An elastic line lies in a film full of randomly placed defects, each pulling on it over a short range $\xi$. Its ends are held, and it bows until stiffness $c$ balances the pull. Suppose you can measure how far such a line strays from straight, and want to know how strong the disorder is. Let $\Delta_0$ measure that strength: the summed random force on a straight piece of length $L$ has variance $\Delta_0 L$.

Two forces compete. Displacing a piece of length $L$ by $\xi$ costs an elastic force of about $c\,\xi/L$, while the random force is typically $\sqrt{\Delta_0 L}$. They are equal at the length

$$L_b=\left(\frac{c^2\xi^2}{\Delta_0}\right)^{1/3}.$$

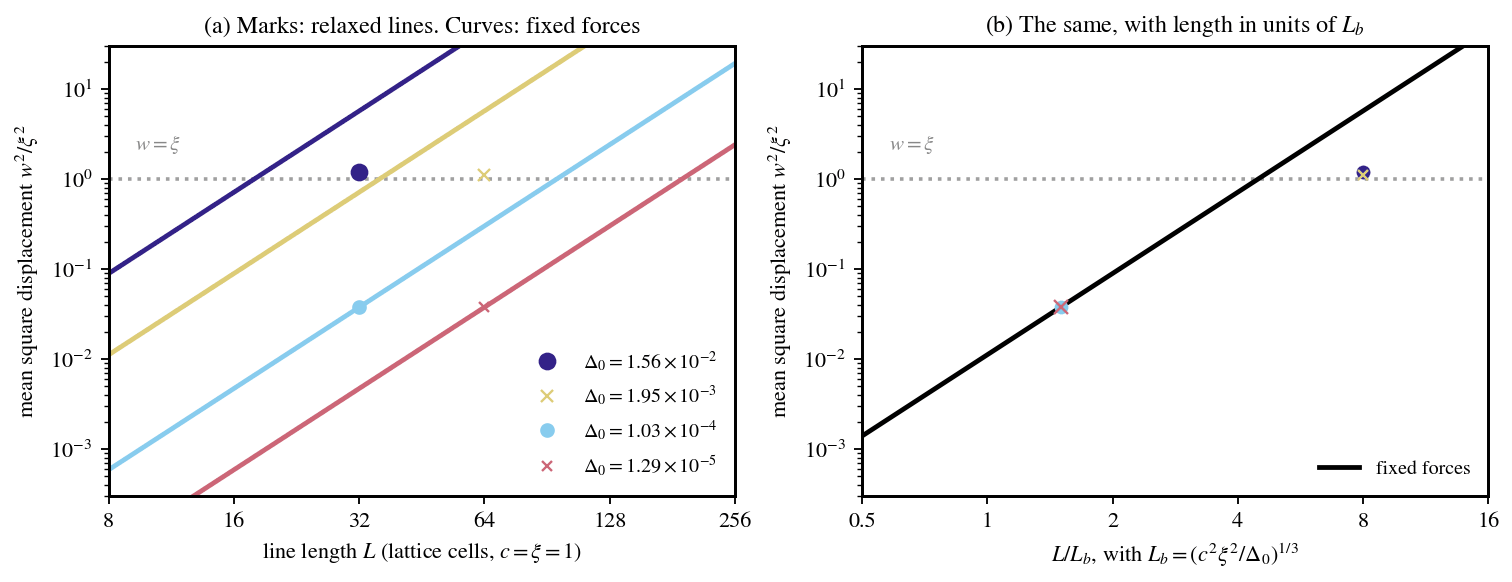

The marks come from simulated lines that started straight and relaxed at zero temperature among random wells. Each gives the mean square displacement $w^2$, averaged along the line and over many samples. The solid lines come from a simpler calculation, in which every point of the line keeps the force it felt when straight.

In panel (a), go from the dark blue circle to the yellow cross. The length doubles and $\Delta_0$ falls by a factor of eight, yet the height hardly changes. The formula for $L_b$ explains why: an eightfold weaker disorder doubles $L_b$, so $L/L_b$ stays the same. Panel (b) uses this ratio as its axis, and the four marks merge into two pairs. Within each pair, lines of different length and disorder have nearly the same $w^2/\xi^2$.

The lower pair lies on the black line, $w^2/\xi^2=(L/L_b)^3/90$. The upper pair lies well below it, but its two marks still agree with each other. So the scaling with $L_b$ survives where the fixed-force formula fails. The formula needs forces that stay the same as the line moves; the scaling needs only that $L_b$ and $\xi$ are the lengths that matter.

This is enough to estimate a disorder strength that appears nowhere in the figure. Take a line of 128 cells, with $c=\xi=1$, whose measured $w^2$ matches the height of the upper pair. Read the horizontal position of that pair in panel (b) and call it $r$. Then $L_b=128/r$, and

$$\Delta_0=\frac{1}{L_b^3}=\left(\frac{r}{128}\right)^3\approx 2.4\times10^{-4}.$$

The estimate assumes that the new line was prepared in the same way, since a line this long compared with $L_b$ usually has several rest positions. It also extends a collapse tested here with only two line lengths; the small difference in height within the upper pair is about what the sampling error allows.

What would the fixed-force formula have given? Solving it for the disorder, with $w^2\approx1.2$ read from the upper pair, yields

$$\Delta_0=\frac{90\,w^2}{L^3}\approx\frac{90\times1.2}{128^3}\approx5\times10^{-5}.$$

The error can be seen directly in panel (b). At a given length, the formula makes $w^2$ proportional to $\Delta_0$, so the vertical gap between the upper pair and the black line is also the factor by which the disorder is underestimated.

The black line itself shows why it cannot be trusted there. Follow it up to the position of the upper pair: it predicts $w^2\approx6\,\xi^2$, a typical displacement of about $2.4\,\xi$. A line that has moved so far has left the range of the defects that first pulled it, and meets other forces instead. At the lower pair, $w^2\approx0.04\,\xi^2$ means a displacement of only $0.2\,\xi$, and the original forces still act almost unchanged. Before you turn a measured roughness into a disorder strength, then, compare $w$ with $\xi$: for $w$ well below $\xi$ the formula will do, while near $\xi$ you need the relaxed lines.